\section{Gumbel law for the innermost source and drain dopants}

\subsection*{Premises and conventions}

A fin has constant cross-section $A$, and $x$ runs along it from the source towards the drain. The plane $x=0$ is the source reference plane and $x=L$ is the drain reference plane. The derivation rests on four premises.

\begin{enumerate}
\item Dopants are points. Beyond the source reference plane their mean density is
\begin{equation}
N(x)=N_0\,e^{-x/b},\qquad x>0,
\label{eq:tail}
\end{equation}
uniform over the cross-section, with decay length $b$ per factor $e$.
\item The dopants form a Poisson process: the contents of disjoint regions are independent, and a region with small mean count $\mu$ is occupied with probability $\mu+o(\mu)$.
\item The drain tail is the mirror image of the source tail, with the same $N_0$, $A$ and $b$, and is statistically independent of it. Each tail is continued by the same exponential past the opposite reference plane.
\item The channel between the reference planes contains no dopants other than those of the two tails.
\end{enumerate}

Let $X$ be the coordinate of the source dopant that lies furthest into the channel. If the source tail contains no dopant at $x>0$, set $X=0$. The symbol $\langle\cdot\rangle$ denotes the average over an ensemble of nominally identical fins, and $\sigma$ denotes a standard deviation over that ensemble.

\subsection*{Distribution of the furthest dopant}

The mean number of source dopants beyond a plane $x\ge 0$ follows by integrating \eqref{eq:tail} over the volume beyond it:
\begin{equation}
\Lambda(x)=A\int_x^\infty N_0\,e^{-y/b}\,dy=M\,e^{-x/b},\qquad M=N_0Ab .
\label{eq:lambda}
\end{equation}
The dimensionless number $M=\Lambda(0)$ is the mean number of dopants in the whole tail.

The event $X\le x$ means that no source dopant lies beyond $x$. To find its probability, cut the region beyond $x$ into $n$ slabs of equal mean count $\Lambda(x)/n$. Such a cut exists because $\Lambda$ decreases continuously to zero. By the second premise the slabs are independent, and each is empty with probability $1-\Lambda(x)/n+o(1/n)$. Hence
\begin{equation}
P(X\le x)=\lim_{n\to\infty}\left[1-\frac{\Lambda(x)}{n}+o\!\left(\frac1n\right)\right]^n=e^{-\Lambda(x)} .
\label{eq:void}
\end{equation}
Inserting \eqref{eq:lambda} gives
\begin{equation}
P(X\le x)=\exp\!\left[-N_0Ab\,e^{-x/b}\right],\qquad x\ge 0 .
\label{eq:gumbel}
\end{equation}
At $x=0$ this equals $e^{-M}$, the probability that the tail is empty. For $x>0$ the distribution function is continuous, so $P(X<x)$ and $P(X\le x)$ coincide.

The density for $x>0$ is the derivative of \eqref{eq:gumbel},
\begin{equation}
f(x)=\frac{M}{b}\,e^{-x/b}\exp\!\left[-M e^{-x/b}\right],
\qquad
\frac{d\ln f}{dx}=\frac{1}{b}\left(M e^{-x/b}-1\right).
\end{equation}
For $M>1$ the density therefore peaks at $x=b\ln M$, the plane beyond which one dopant is expected on average. Solving $P(X\le x_p)=p$ gives the quantiles
\begin{equation}
x_p=b\ln M-b\ln\ln\frac1p ,\qquad e^{-M}\le p<1 .
\label{eq:quantile}
\end{equation}

\subsection*{Mean and standard deviation}

Let $Y$ be a variable that obeys \eqref{eq:gumbel} on the whole real line. This is a Gumbel variable. Since $P(\max(Y,0)\le x)=P(Y\le x)$ for $x\ge0$, the position $X$ can be represented as $X=\max(Y,0)$. The moments of $Y$ come first, and the effect of the cut at zero is bounded afterwards.

Define $U=M e^{-Y/b}$. Because $U$ decreases as $Y$ increases,
\begin{equation}
P(U>u)=P\!\left(Y<b\ln\frac{M}{u}\right)=e^{-u},\qquad u>0 .
\end{equation}
Thus $U$ is exponentially distributed with unit mean, and
\begin{equation}
Y=b\ln M-b\ln U .
\label{eq:YU}
\end{equation}
The cumulants of $\ln U$ are generated by
\begin{equation}
\ln\left\langle e^{s\ln U}\right\rangle
=\ln\int_0^\infty u^{s}e^{-u}\,du=\ln\Gamma(1+s),\qquad s>-1 .
\end{equation}
The Weierstrass product for the gamma function gives
\begin{equation}
\ln\Gamma(1+s)=-\gamma s+\sum_{k=1}^{\infty}\left[\frac{s}{k}-\ln\!\left(1+\frac{s}{k}\right)\right],
\end{equation}
where $\gamma$ is Euler's constant. For $|s|\le 1/2$ the terms are analytic and bounded by a constant times $1/k^2$, so the series may be differentiated term by term at $s=0$. The first derivative is the mean and the second is the variance:
\begin{equation}
\langle\ln U\rangle=-\gamma,\qquad
\sigma^2_{\ln U}=\sum_{k=1}^\infty\frac1{k^2}=\frac{\pi^2}{6}.
\end{equation}
With \eqref{eq:YU} this becomes
\begin{equation}
\langle Y\rangle=b(\ln M+\gamma),\qquad \sigma_Y=\frac{\pi b}{\sqrt6}.
\label{eq:moments}
\end{equation}

It remains to pass from $Y$ to $X$. The difference $\Delta=X-Y$ vanishes for $U\le M$ and equals $b\ln(U/M)$ for $U>M$. Put $U=M+v$ and use $\ln(1+v/M)\le v/M$:
\begin{align}
0\le\langle\Delta\rangle&\le b\,e^{-M}\int_0^\infty\frac{v}{M}\,e^{-v}\,dv=\frac{b\,e^{-M}}{M},\\
\langle\Delta^2\rangle&\le b^2e^{-M}\int_0^\infty\frac{v^2}{M^2}\,e^{-v}\,dv=\frac{2b^2e^{-M}}{M^2}.
\end{align}
The standard deviation obeys the triangle inequality, so
\begin{equation}
|\sigma_X-\sigma_Y|\le\sigma_\Delta\le\sqrt{\langle\Delta^2\rangle}\le\frac{\sqrt2\,b\,e^{-M/2}}{M}.
\label{eq:bound}
\end{equation}
For $M\gg1$ the moments of the furthest dopant are therefore those in \eqref{eq:moments}, and the corrections vanish exponentially with $M$. In particular
\begin{equation}
\sigma_X\simeq\frac{\pi b}{\sqrt6}.
\end{equation}
The leading standard deviation contains neither $N_0$ nor $A$. These quantities enter through $\ln M$, which shifts the distribution of $Y$ without changing its shape.

\subsection*{Fluctuation of the dopant-free length}

Let $X_S$ be the penetration of the source front and $X_D$ that of the drain front, each measured inward from its own reference plane. The signed dopant-free length is
\begin{equation}
D=L-X_S-X_D .
\label{eq:D}
\end{equation}
If $D>0$, every source dopant lies at or before $X_S$ and every drain dopant lies at or beyond $L-X_D$. The interval between these two planes is then free of dopants and has length $D$. If $D<0$, the two fronts have passed each other.

The variances of independent variables add, and $L$ is fixed. For $M\gg1$,
\begin{equation}
\langle D\rangle\simeq L-2b(\ln M+\gamma),\qquad
\sigma_D=\sqrt{2}\,\sigma_X\simeq\frac{\pi b}{\sqrt3}.
\label{eq:sigmaD}
\end{equation}
Multiplying \eqref{eq:bound} by $\sqrt2$ shows that the error of this $\sigma_D$ is at most $2b\,e^{-M/2}/M$.

The full distribution of $D$ also has a closed form. Replace $X_S$ and $X_D$ by their Gumbel counterparts. Each replacement alters the variable with probability $e^{-M}$, so any probability changes by at most $2e^{-M}$. Equation \eqref{eq:YU} then gives
\begin{equation}
D=L-2b\ln M+b\ln(U_SU_D),
\end{equation}
with $U_S$ and $U_D$ independent and exponentially distributed with unit mean. The condition $D\le d$ is equivalent to $U_SU_D\le\tau$, where
\begin{equation}
\tau(d)=M^2e^{(d-L)/b}.
\end{equation}
Conditioning on $U_S=u$ and substituting $u=\sqrt{\tau}\,e^{y}$,
\begin{align}
P(U_SU_D>\tau)&=\int_0^\infty e^{-u}\,e^{-\tau/u}\,du
=\sqrt\tau\int_{-\infty}^{\infty}e^{y}e^{-2\sqrt\tau\cosh y}\,dy\nonumber\\
&=2\sqrt\tau\int_0^\infty\cosh y\;e^{-2\sqrt\tau\cosh y}\,dy
=2\sqrt\tau\,K_1(2\sqrt\tau).
\end{align}
The third form keeps the even part of $e^y$, and the last step is the integral representation of the modified Bessel function $K_1$. Therefore
\begin{equation}
P(D\le d)\simeq1-2\sqrt{\tau(d)}\,K_1\!\left(2\sqrt{\tau(d)}\right).
\label{eq:Ddist}
\end{equation}

\subsection*{Illustration: boron tails in a SiGe fin}

Consider a model SiGe fin whose boron tails fall by a factor $e$ every 1.5 nm. The remaining parameters are assumed: a fin width of 6 nm, a fin height of 40 nm, a boron density $N_0$ of 10²⁰ cm$^{-3}$ at each reference plane, and a distance $L$ of 20 nm between the reference planes. The germanium fraction does not enter the four premises, so it is not needed.

The cross-section is $A=$ 240 nm$^2$, and each tail contains on average
\begin{equation}
M=N_0Ab
\end{equation}
dopants, which evaluates to 36. The density of the furthest dopant peaks at $b\ln M=$ 5.38 nm, and its mean position is 6.24 nm. From \eqref{eq:quantile}, the quantiles at $p=$ 0.05, $1/2$ and 0.95 lie at 3.73 nm, 5.93 nm and 9.83 nm. The upper quantile is further from the median than the lower one, so the distribution is stretched towards the channel.

The plot below shows the density $f(x)$ of the furthest source dopant for three values of $N_0$, each four times the previous one, with $b=$ 1.5 nm and $A=$ 240 nm$^2$ held fixed. Each fourfold increase moves the peak by $b\ln4=$ 2.08 nm into the channel, while its height and width stay the same.

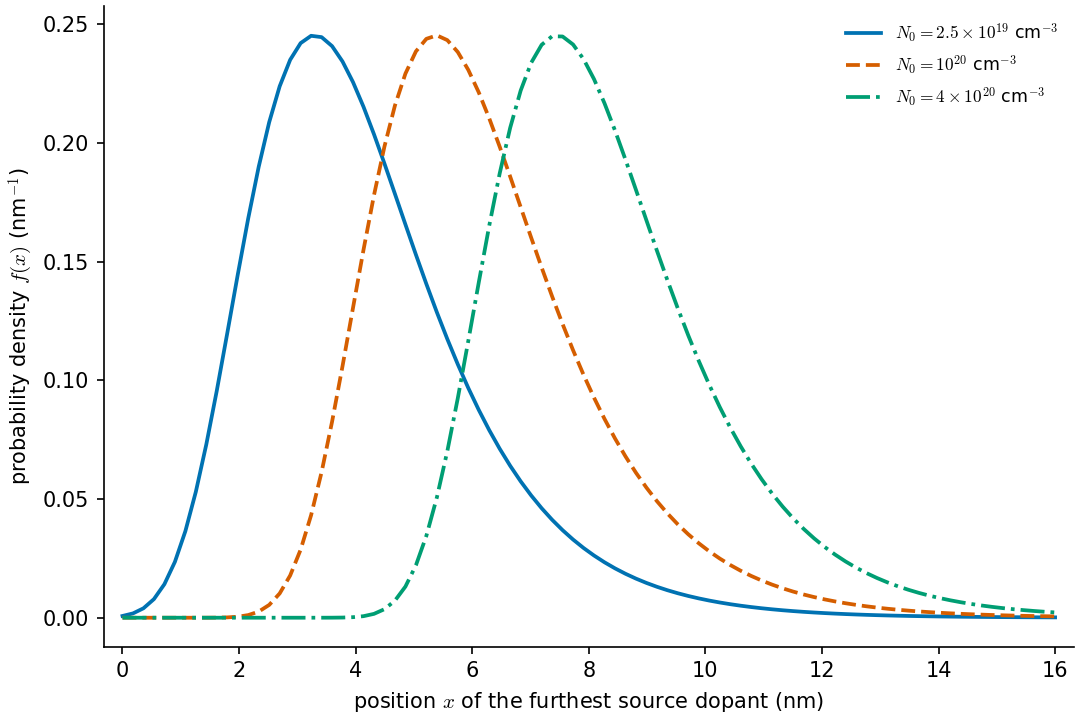

The standard deviations are
\begin{equation}
\sigma_X\simeq\frac{\pi b}{\sqrt6},\qquad \sigma_D\simeq\frac{\pi b}{\sqrt3},
\end{equation}
with values of 1.92 nm for one front and 2.72 nm for the dopant-free length. The mean dopant-free length is 7.52 nm, so its relative fluctuation is 36.2 \%. The bound on the error of $\sigma_D$ due to the cut at the reference planes is 1.3 × 10⁻⁹ nm.

Setting $d=0$ in \eqref{eq:Ddist} gives the probability that the two fronts pass each other. In this model it is 1.26 \%. Doubling $N_0$ at fixed $b$, $A$ and $L$ shortens the mean dopant-free length by $2b\ln2=$ 2.08 nm and leaves the leading result $\sigma_D=\pi b/\sqrt3$ unchanged. Reducing $b$ at fixed $M$ reduces $\sigma_D$ in proportion.